# Charge and potential at an electrode in a 2:1 electrolyte

## The problem

A gold electrode stands in 5 mM Co(BF₄)₂ at 298.15 K. Its surface carries −0.03 C/m². Find:

1. the law that links the surface charge $\sigma$ to the potential $\phi_2$ at the plane where the diffuse layer begins;
2. the value of $\phi_2$ at this charge;
3. the concentrations of Co²⁺ and BF₄⁻ at that plane;
4. the value of $\phi_2$ if the charge is reversed to +0.03 C/m²;
5. the differential capacitance $C=d\sigma/d\phi_2$ at zero charge, and the potential at which it is smallest.

**Model.** The salt is fully dissociated into point ions. The solvent is a uniform dielectric with an assumed relative permittivity $\varepsilon_r$ = 78.5. The electrode is a flat conductor, and no current flows, so the ions are in equilibrium with the bulk. Between the metal and the plane $x=0$ lies a layer free of charge. The solution fills $x>0$.

**Conventions.** The potential $\phi$ is zero in the bulk, and $\phi_2=\phi(0)$. The elementary charge $e$ is positive. The reduced potential is $y=e\phi/k_BT$, with the value $y_2$ at $x=0$. The bulk number density of cations is $n$, so that of the anions is $2n$. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. A concentration of 1 mM equals 1 mol/m³.

## Step 1: Write the charge density

> **Predict.** Each cation carries $+2e$, each anion $-e$. How do their densities depend on $y$?

The Boltzmann factor contains the electrical energy of each ion, $2e\phi$ for the cation and $-e\phi$ for the anion:

$$n_+(x)=n\,e^{-2y},\qquad n_-(x)=2n\,e^{y}.$$

The charge density is therefore

$$\rho=2e\,n_+-e\,n_-=2en\left(e^{-2y}-e^{y}\right).$$

It vanishes at $y=0$, as a neutral bulk requires. Poisson's equation $\phi''=-\rho/\varepsilon$, multiplied by $e/k_BT$, becomes

$$y''=\frac{2e^2n}{\varepsilon k_BT}\left(e^{y}-e^{-2y}\right).$$

The prefactor has the unit m⁻², as $y''$ must. For small $y$ the bracket tends to $3y$, so the equation becomes $y''=\kappa^2y$ with

$$\kappa^2=\frac{6e^2n}{\varepsilon k_BT}.$$

The prefactor of the full equation is thus $\kappa^2/3$.

## Step 2: Integrate once

> **Predict.** The right-hand side depends on $y$ but not explicitly on $x$. By what should you multiply the equation to make both sides total derivatives?

Multiply by $y'$. The left side becomes $\tfrac12\,d(y'^2)/dx$. Integrate from the bulk, where $y=0$ and $y'=0$:

$$\frac12y'^2=\frac{\kappa^2}{3}\int_0^y\left(e^u-e^{-2u}\right)du=\frac{\kappa^2}{3}\left(e^y+\frac12e^{-2y}-\frac32\right).$$

Hence

$$y'^2=\frac{\kappa^2}{3}\left(2e^y+e^{-2y}-3\right).$$

> **Predict.** The bracket has a double zero at $y=0$, because both it and its first derivative vanish there. Which squared factor can you take out?

The factor is $(1-e^{-y})^2$. Expanding confirms it:

$$(1-2e^{-y}+e^{-2y})(1+2e^y)=2e^y+e^{-2y}-3.$$

Now take the root. Since $y'$ can vanish only where $y=0$, a nonzero potential decays monotonically into the solution. Its slope has the sign opposite to $y$, so

$$y'=-\frac{\kappa}{\sqrt3}\left(1-e^{-y}\right)\sqrt{1+2e^y}.$$

The factor $1-e^{-y}$ carries the sign of $y$, so this single expression serves both signs.

## Step 3: Turn the slope into surface charge

> **Predict.** The electrode is negative. Does $\phi$ rise or fall as you move away from it?

It rises from a negative value towards zero. The field inside the metal is zero, and the layer next to it holds no charge. Gauss's law then gives

$$\sigma=-\varepsilon\left.\frac{d\phi}{dx}\right|_{0}=-\frac{\varepsilon k_BT}{e}\,y'(0).$$

Insert the slope. The prefactor is

$$\frac{\varepsilon k_BT}{e}\,\frac{\kappa}{\sqrt3}=\frac{\varepsilon k_BT}{e}\sqrt{\frac{2e^2n}{\varepsilon k_BT}}=\sqrt{2\varepsilon k_BTn}.$$

The required law is

$$\boxed{\sigma=S\left(1-e^{-y_2}\right)\sqrt{1+2e^{y_2}},\qquad S=\sqrt{2\varepsilon k_BTn}}$$

The quantity under the root in $S$ has the unit (C²/(J m)) · J · m⁻³ = C²/m⁴, so $S$ is a charge per area.

## Step 4: Put in the solution data

The ingredients are:

- $n=N_Ac$ = 3.01 × 10²⁴ m⁻³, with $c$ = 5 mol/m³;
- $\varepsilon=\varepsilon_r\varepsilon_0$ = 6.95 × 10⁻¹⁰ F/m;
- $k_BT$ = 4.12 × 10⁻²¹ J;
- $k_BT/e$ = 25.7 mV.

They give $S$ = 0.00415 C/m² and a Debye length $1/\kappa$ = 2.48 nm. The reduced charge is

$$s=\frac{\sigma}{S},$$

with the value $s$ = −7.23.

> **Predict.** The unknown appears in two exponentials and under a root. Can you still solve for it without trial and error?

Square the law and set $v=e^{-y_2}$. Then

$$s^2=v^2+\frac2v-3\quad\Longrightarrow\quad v^3-(3+s^2)v+2=0.$$

Squaring has removed the sign of $s$, so the correct root must be chosen. For $s\ne0$, the cubic equals $2$ at $v=0$, equals $-s^2$ at $v=1$, and grows without bound as $v\to\infty$. It therefore has one root between 0 and 1 and another above 1. The product of its three roots is $-2$, so the third is negative and cannot be an exponential.

A negative electrode has $y_2<0$, hence $v>1$. A positive electrode has $0<v<1$.

Put $v=2r\cos\theta$ with $r=\sqrt{1+s^2/3}$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ reduces the cubic to $\cos3\theta=-r^{-3}$. Define

$$\alpha=\frac13\arccos\left(-r^{-3}\right),$$

which lies between $\pi/6$ and $\pi/3$. The two positive roots are

$$v_-=2r\cos\alpha\quad(\sigma<0),\qquad v_+=2r\cos\left(\alpha-\frac{2\pi}{3}\right)\quad(\sigma>0).$$

The first is the larger, because $\cos\alpha>1/2$ while the other cosine is below $1/2$.

For the negative electrode $v_-$ = 7.41, so $y_2=-\ln v_-$ = −2.00. Multiplication by $k_BT/e$ gives

**$\phi_2$ = −51.5 mV.**

## Step 5: Find the ions at the plane

> **Predict.** Since $v=e^{-y_2}$, which power of $v$ multiplies the bulk concentration of Co²⁺?

The second power, because the cation is divalent. For BF₄⁻ the factor is $1/v$:

$$c_{\mathrm{Co}}(0)=c\,v^2,\qquad c_{\mathrm{BF_4}}(0)=\frac{2c}{v}.$$

At the negative electrode these are 275 mM Co²⁺ and 1.35 mM BF₄⁻. The cation is enriched by the factor $v_-^2$ = 55.0.

Add the two concentrations and use the squared law:

$$c_{\mathrm{Co}}(0)+c_{\mathrm{BF_4}}(0)=c\left(v^2+\frac2v\right)=c\,(3+s^2).$$

The total depends on $s^2$, so reversing the charge leaves it unchanged at 276 mM. The composition behind that total does change.

## Step 6: Reverse the charge

> **Predict.** With +0.03 C/m² on the metal, will $|\phi_2|$ be smaller, equal or larger?

The other positive root is $v_+$ = 0.0362. It gives $y_2$ = 3.32 and

**$\phi_2$ = +85.3 mV.**

The magnitude is larger by the factor 1.66. The two cases compare as follows.

| Quantity at $x=0$ | Negative electrode | Positive electrode |
|---|---:|---:|
| $\phi_2$ (mV) | −51.5 | 85.3 |
| Co²⁺ (mM) | 275 | 0.00656 |
| BF₄⁻ (mM) | 1.35 | 276 |

The limits of the law show where the difference comes from:

$$\sigma\to-S\,e^{-y_2}\quad(y_2\to-\infty),\qquad \sigma\to\sqrt2\,S\,e^{y_2/2}\quad(y_2\to+\infty).$$

In the negative limit, ten times the charge shifts $\phi_2$ by $-(k_BT/e)\ln10$, which is −59.2 mV. In the positive limit the shift is $+2(k_BT/e)\ln10$, or +118 mV. The divalent counterion needs half the potential change for the same relative change in charge.

## Step 7: Differentiate to get the capacitance

> **Predict.** For this salt, is the capacitance smallest at zero charge?

Differentiate the boxed law:

$$\frac{d\sigma}{dy_2}=S\left[e^{-y_2}\sqrt{1+2e^{y_2}}+\frac{(1-e^{-y_2})e^{y_2}}{\sqrt{1+2e^{y_2}}}\right].$$

Put both terms over the common root and use $d\phi_2=(k_BT/e)\,dy_2$:

$$C=\frac{eS}{k_BT}\,\frac{1+e^{y_2}+e^{-y_2}}{\sqrt{1+2e^{y_2}}}.$$

At $y_2=0$ this becomes $C_0=\sqrt3\,eS/k_BT=\varepsilon\kappa$, which is 0.280 F/m².

The logarithmic derivative is

$$\frac{d\ln C}{dy_2}=\frac{e^{y_2}-e^{-y_2}}{1+e^{y_2}+e^{-y_2}}-\frac{e^{y_2}}{1+2e^{y_2}}.$$

At $y_2=0$ it equals $-1/3$. The capacitance is therefore still falling as the potential passes through zero in the positive direction, and its minimum is elsewhere.

Set the derivative to zero and write $q=e^{y_2}$. Clearing fractions gives

$$(q^2-1)(1+2q)=q(q^2+q+1)\quad\Longrightarrow\quad q^3-3q-1=0.$$

The coefficients change sign once, so Descartes' rule gives one positive root. With $q=2\cos\theta$ the equation becomes $\cos3\theta=1/2$, and the positive root is $q=2\cos(\pi/9)$. Since $C$ grows without bound for $y_2\to\pm\infty$, this root is the minimum:

$$\phi_{\min}=\frac{k_BT}{e}\ln\left(2\cos\frac{\pi}{9}\right).$$

Its value is **+16.2 mV**, where $C$ = 0.253 F/m². The surface charge there is +0.00424 C/m².

> **Predict.** Suppose you had used the zero-charge capacitance throughout and written $\phi_2=\sigma/C_0$. Would the result for the negative electrode be too large or too small in magnitude?

It would be too large: the linear estimate is −107 mV, against −51.5 mV from the full law. At the actual negative charge the differential capacitance is 1.23 F/m², which exceeds $C_0$.

The full law reaches the negative electrode's charge closer to zero potential than it reaches the equal positive charge. The plot shows $\sigma$ against $\phi_2$ for $c$ = 5 mM, $T$ = 298.15 K and $\varepsilon_r$ = 78.5, with the linear estimate $\sigma=C_0\phi_2$ for comparison. On the negative side the law soon drops far below the straight line, while on the positive side it first runs slightly below the line and then rises above it.

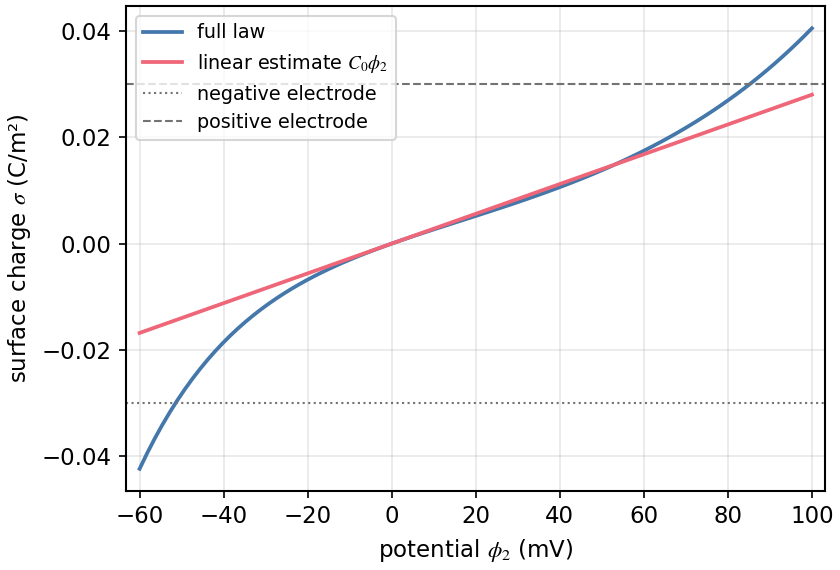

## Step 8: Check the answer by counting charge

The ions in the diffuse layer must carry $-\sigma$ per unit area. To count them, find the potential profile.

> **Predict.** The root $\sqrt{1+2e^y}$ is the awkward part of the slope equation. What substitution removes it?

Set $w=\sqrt{1+2e^y}$. Then $e^y=(w^2-1)/2$, and the slope equation becomes

$$w'=-\frac{\kappa}{2\sqrt3}\left(w^2-3\right).$$

The combination $g=(w-\sqrt3)/(w+\sqrt3)$ obeys

$$g'=\frac{2\sqrt3\,w'}{(w+\sqrt3)^2}=-\kappa g,$$

so $g=g_0e^{-\kappa x}$. Solving back for the potential gives

$$e^{y(x)}=1+\frac{6g}{(1-g)^2},\qquad g_0=\frac{\sqrt{1+2e^{y_2}}-\sqrt3}{\sqrt{1+2e^{y_2}}+\sqrt3}.$$

For the negative electrode $g_0$ = −0.212. Integrating the ionic charge density over this profile gives

$$\int_0^\infty2en\left(e^{-2y}-e^y\right)dx,$$

with the value +0.0300 C/m². This balances the −0.03 C/m² on the metal.

## Answers

- **Law:** $\sigma=\sqrt{2\varepsilon k_BTn}\,(1-e^{-y_2})\sqrt{1+2e^{y_2}}$, with $y_2=e\phi_2/k_BT$.
- **Negative electrode:** $\phi_2$ = −51.5 mV, with 275 mM Co²⁺ and 1.35 mM BF₄⁻ at the plane.
- **Reversed charge:** $\phi_2$ = +85.3 mV.
- **Capacitance:** 0.280 F/m² at zero charge, with the minimum at $\phi_2$ = +16.2 mV.

These numbers belong to the point-ion model with the assumed permittivity.